# Elastic repulsion between two GaN dots 40 nm apart on c-plane AlN

## Question

I have two coherent GaN dots on c-plane AlN, with their centres $d=$ 40 nm apart. I want to know how strongly they repel each other through the substrate. My data:

- Both dots are flat discs of height 1 nm. Their base radii are $R_1=$ 5 nm and $R_2=$ 4 nm.
- The misfit $e$ is the in-plane strain of an island in register with the undeformed substrate. I use an assumed magnitude of 0.025, equal in both in-plane directions.
- The temperature is 1000 K.
- For AlN I have these compiled values (Oses 2018, temperature not stated), which I take as independent of temperature:

| $C_{11}$ | $C_{12}$ | $C_{13}$ | $C_{33}$ | $C_{44}$ |
|---|---|---|---|---|
| 410.5 GPa | 148.5 GPa | 98.9 GPa | 388.5 GPa | 124.6 GPa |

I am happy to treat the substrate as an isotropic half-space and to give the islands the same elastic constants.

1. What is the interaction energy, and what is the force?
2. How much does the finite size of the bases change it?
3. At what separation does the energy equal $k_BT$?

## Answer

**In short:** the dots repel with an energy of 41.3 meV, which is 0.479 $k_BT$. This is a result of your model, since it rests on the assumed misfit and on isotropic elasticity.

### What an island does to the substrate

Let $\mathbf u$ be the in-plane displacement of the substrate surface and $s_{\alpha\beta}$ its in-plane strain. Greek indices run over $x,y$, and repeated ones are summed. A flat coherent island follows the surface, so its strain is $\varepsilon_{\alpha\beta}=e\,\delta_{\alpha\beta}+s_{\alpha\beta}$. Its top is free, so it is in plane stress, with energy per volume

$$w=\frac{E}{2(1-\nu^2)}\left[(1-\nu)\,\varepsilon_{\alpha\beta}\varepsilon_{\alpha\beta}+\nu\,(\varepsilon_{\gamma\gamma})^2\right].$$

Inserting the strain gives

$$w=\frac{E e^2}{1-\nu}+\sigma\,\nabla\!\cdot\mathbf u+O(s^2),\qquad \sigma=\frac{E e}{1-\nu}.$$

For a smooth height profile $h(\mathbf r)$, the strain $s$ is itself proportional to the heights. The $O(s^2)$ term then contributes to the energy at third order in the heights. I keep second order, and treat a disc as the limit of smooth profiles.

Apart from a constant, the energy is

$$W=W_{\rm sub}[\mathbf u]+\int\sigma h\,\nabla\!\cdot\mathbf u\;dA
=W_{\rm sub}[\mathbf u]-\int\boldsymbol\tau\cdot\mathbf u\;dA,\qquad \boldsymbol\tau=\sigma\nabla h,$$

after an integration by parts. The islands therefore load the substrate with the tangential traction $\boldsymbol\tau$.

### The interaction energy

The substrate is linear, so at equilibrium $W_{\rm sub}=\tfrac12\int\boldsymbol\tau\cdot\mathbf u\,dA$ and $W=-\tfrac12\int\boldsymbol\tau\cdot\mathbf u\,dA$. Now write $\boldsymbol\tau=\boldsymbol\tau_1+\boldsymbol\tau_2$ and $\mathbf u=\mathbf u_1+\mathbf u_2$. By Betti's reciprocity the two cross terms are equal, so

$$U=-\int\boldsymbol\tau_1\cdot\mathbf u_2\,dA=\int\sigma h_1\,\nabla\!\cdot\mathbf u_2\,dA .$$

For $\mathbf u_2$ we need the surface displacement due to a tangential point force. Cerruti's solution for an isotropic half-space gives

$$G_{\alpha\beta}(\mathbf r)=\frac{1+\nu}{\pi E}\left[\frac{(1-\nu)\,\delta_{\alpha\beta}}{r}+\frac{\nu\,x_\alpha x_\beta}{r^3}\right].$$

Its divergence is simple, because $\partial_\beta(x_\alpha x_\beta/r^3)=0$ in two dimensions away from the origin:

$$\partial_\beta G_{\alpha\beta}=-\frac{1-\nu^2}{\pi E}\,\frac{x_\alpha}{r^3},\qquad
\partial_\alpha\partial_\beta G_{\alpha\beta}=\frac{1-\nu^2}{\pi E}\,\frac1{r^3}.$$

Outside island 2, another integration by parts gives

$$\nabla\!\cdot\mathbf u_2(\mathbf r)=\sigma\,\frac{1-\nu^2}{\pi E}\int\frac{h_2(\mathbf r')}{|\mathbf r-\mathbf r'|^3}\,dA'.$$

Hence, for islands that do not overlap,

$$U=\frac{E(1+\nu)e^2}{\pi(1-\nu)}\iint\frac{h_1(\mathbf r)\,h_2(\mathbf r')}{|\mathbf r-\mathbf r'|^3}\,dA\,dA'.$$

When $d$ is much larger than the bases, the denominator becomes $d^3$ and the heights integrate to the volumes:

$$\boxed{U=\frac{E(1+\nu)\,e^2\,V_1V_2}{\pi(1-\nu)\,d^3}}$$

The energy is positive and falls with $d$, so the islands repel. The sign of $e$ drops out because both islands have the same misfit.

### Elastic constants

To get $E$ and $\nu$ from the hexagonal constants, I use the Voigt average, which is the mean of the stiffness tensor over all orientations. It preserves the contractions $C_{iijj}$ and $C_{ijij}$, where Latin indices run over three dimensions. They fix the bulk modulus $\kappa=\frac{C_{iijj}}{9}$ and the shear modulus $G=\frac{C_{ijij}-3\kappa}{10}$. With $C_{66}=(C_{11}-C_{12})/2$,

$$\kappa=\frac{2C_{11}+C_{33}+2C_{12}+4C_{13}}{9},\qquad
G=\frac{2C_{11}+C_{33}+4C_{44}+2C_{66}-3\kappa}{10}.$$

These give $\kappa=$ 211 GPa and $G=$ 134 GPa. Then

$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)},$$

so $E=$ 331 GPa and $\nu=$ 0.239.

### 1. Energy and force

The volumes $V_i=\pi R_i^2h$ are $V_1=$ 78.5 nm³ and $V_2=$ 50.3 nm³. Therefore

$$U=\frac{(331\ \mathrm{GPa})(1+0.239)(0.025)^2(78.5\ \mathrm{nm^3})(50.3\ \mathrm{nm^3})}{\pi(1-0.239)(40\ \mathrm{nm})^3}.$$

This is 0.00661 GPa nm³. Since 1 GPa nm³ equals 6.24 eV,

**$U=$ 41.3 meV.**

The force at fixed volumes is $-\frac{dU}{dd}=\frac{3U}{d}$, or **3.10 meV/nm**, directed apart along the line of centres.

### 2. Finite bases

For uniform discs, the double integral is $V_1V_2$ times the mean of $|\mathbf d+\mathbf q|^{-3}$. Here $\mathbf q$ is the difference of the two positions measured from their disc centres. Its mean is zero, and each component has mean square $(R_1^2+R_2^2)/4$. With $\nabla^2r^{-3}=\frac{9}{r^5}$, the expansion to second order in the radii is

$$\left\langle\frac1{|\mathbf d+\mathbf q|^3}\right\rangle\simeq\frac1{d^3}\left[1+\frac{9(R_1^2+R_2^2)}{8d^2}\right].$$

At 40 nm the second term **raises the energy by 2.9 %**, to 42.5 meV.

### 3. Comparison with $k_BT$

At 1000 K, $k_BT=$ 86.2 meV, which is larger than $U$. Because the boxed energy varies as $d^{-3}$, it equals $k_BT$ at

$$d_T=d\left(\frac{U}{k_BT}\right)^{1/3},$$

which gives **$d_T=$ 31.3 nm**. This exceeds $R_1+R_2$, so the discs are still apart. The second-order size term at this separation is 4.7 % of the leading energy.

The boxed energy is compared with the energy including the second-order size term as $d$ varies, for the same elastic constants, radii of 5 nm and 4 nm, a height of 1 nm and a misfit of 0.025. The size term raises the curve most at small separations, so it meets $k_BT$ at 1000 K slightly beyond $d_T$.

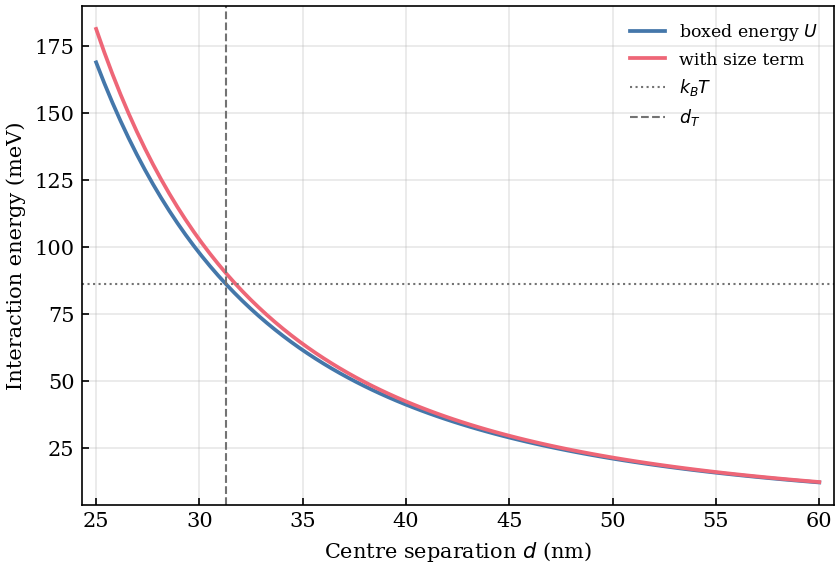

